The transverse conductivity at a finite mean free path

Take a degenerate electron gas of density n, mass m and charge −e, with a spherical Fermi surface (wave number kF, velocity vF, energy EF) and one relaxation time τ. Write l = vFτ and σ₀ = ne²τ/m, in SI units. A weak field E points along x and varies as exp(iqz − iωt), with 0 < q ≪ kF and ħω ≪ EF. We examine the assumption that removes τ from the conductivity at large q.

1. Where the assumption enters

Let u be the cosine of the angle between an electron's velocity and the z axis. The linearised Boltzmann equation is

(1/τ − iω + iq vF u) δf = eE vₓ f₀′,

where f₀′ is the energy derivative of the equilibrium distribution. Sum the current −e vₓ δf, using the density of states 3n/(m vF²) and the azimuthal average vF²(1 − u²)/2 of vₓ²:

σ_T = (3σ₀/4) ∫₋₁¹ (1 − u²) du/(1 − iωτ + iqlu).

The transverse dielectric function is ε_T = 1 + iσ_T/(ε₀ω). Now define

s = (1 − iωτ)/(ql) = 1/(ql) − iω/(q vF).

The part of the integrand that is odd in u cancels, leaving

σ_T = σ∞ G(s), with σ∞ = 3πne²/(4m vF q),

G(s) = (1/π) ∫₋₁¹ (1 − u²) s du/(s² + u²).

Predict: which electrons carry the current as s → 0?

Since Re s > 0, the factor s/(s² + u²) tends to πδ(u). The current is carried by electrons moving along the wavefronts, G tends to 1, and σ_T tends to σ∞, which contains no τ. The assumption is therefore |s| ≪ 1, which requires both ql ≫ 1 and ω ≪ q vF.

2. The first correction

Predict: for small real s, does the peak's finite width raise or lower G?

Write 1 − u² = (1 + s²) − (s² + u²) and integrate:

G(s) = (2/π)[(1 + s²) arctan(1/s) − s].

For Re s > 0, arctan(1/s) = π/2 − arctan s. Expanding for |s| < 1 gives

G = 1 − 4s/π + s² + O(s³).

The width lowers G. Half of the linear term comes from cutting off the peak's tails at u = ±1, and half from the weight 1 − u². To first order,

σ_T = σ∞ [1 − 4/(πql) + 4iω/(πq vF)].

Collisions reduce the dissipative part. The finite frequency adds a reactive part, which at this order gives Re ε_T = 1 − 3ωp²/(q vF)², with ωp² = ne²/(ε₀m).

3. Which q does a microwave select?

Let the metal fill z > 0, assume specular reflection of electrons at its surface, and omit the displacement current. Continuing E evenly to z < 0 turns Maxwell's equations into

E″ + iωμ₀j = 2E′(0⁺)δ(z),

with current density j and magnetic field H = E′/(iωμ₀). Fourier transformation gives the surface impedance

Z = E(0)/H(0⁺) = −(2iωμ₀/π) ∫₀^∞ dq/(q² − iωμ₀σ_T).

Predict: what wave number sets the scale of this integral?

With σ_T = σ∞, the two terms in the denominator have equal magnitude at q = K, where

K³ = 3πμ₀ωne²/(4m vF).

Put ξ = q/K, s₀ = (1 − iωτ)/(Kl) and p = −i. Then Z = −2iωμ₀J/(πK), with

J = ∫₀^∞ ξ dξ/[ξ³ + pG(s₀/ξ)].

To first order in s₀,

J = ∫₀^∞ ξ dξ/(ξ³ + p) + (4ps₀/π) ∫₀^∞ dξ/(ξ³ + p)².

The interval ξ ≲ |s₀|, where G cannot be expanded, has an integrand of order |s₀| and so contributes at second order. The two integrals equal Cp^(−1/3) and (2/3)Cp^(−5/3), with C = 2π/(3√3) and principal powers. Hence

Z = Z∞ [1 + (8/(3π)) exp(iπ/6) s₀],

Z∞ = [4/(3√3)](ωμ₀/K) exp(−iπ/3).

Writing Z = R − iX and Z∞ = R∞ − iX∞, the relative changes of resistance and reactance are

ΔR/R∞ = 8(√3 − ωτ)/(3πKl),

ΔX/X∞ = 8(1 + √3 ωτ)/(3√3 πKl).

4. The size of the correction

In place of normal-state tin at 4 K and 10 GHz, take a model metal with the free-electron mass and the assumed values n = 10²⁹ m⁻³ and l = 10 μm. All the following numbers belong to this model.

The inputs give vF = 1.66 × 10⁶ m/s, ωτ = 0.378, 1/K = 147 nm and Kl = 68.1. The premises involve the small ratios kBT/EF = 4.4 × 10⁻⁵, K/kF = 4.7 × 10⁻⁴ and |s₀| = 0.016.

At q = K the first correction lowers Re σ_T by 1.87% and adds an imaginary part equal to 0.707% of σ∞. It raises the surface resistance from R∞ = 0.00446 Ω by 1.69%, and the reactance by 1.19%. Numerical integration of J with the unexpanded G gives 1.77% and 1.24% for these two increases.

Predict: would an infinite mean free path remove the correction?

It would not, because ωτ/(Kl) = ω/(K vF) is independent of τ. As l → ∞ at fixed frequency, the first-order change ΔR/R∞ reverses sign and tends to −8ω/(3πK vF), a decrease of 0.471% in the model.

Compared with the reactance, whose first-order change stays positive at every $l$, the resistance falls faster as the mean free path grows, and its change passes through zero at ωτ = √3, or l = 45.8 μm. The plot shows both changes against l, with the frequency held at 10 GHz and n at 10²⁹ m⁻³. At large l they level off at the equal and opposite values ±8ω/(3πK vF), so neither correction vanishes.

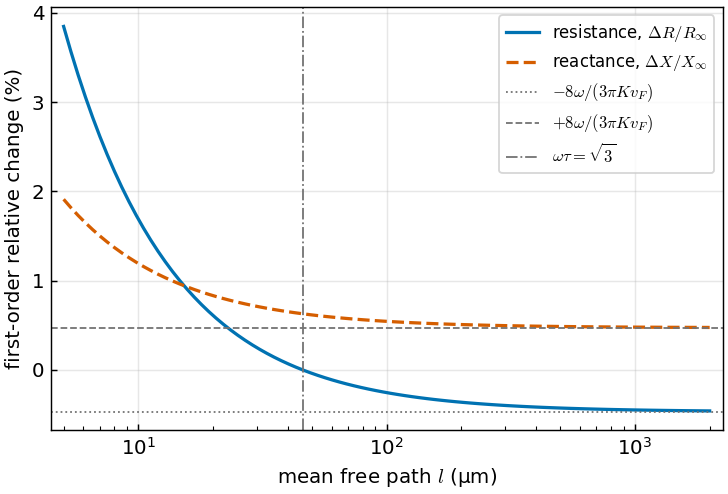

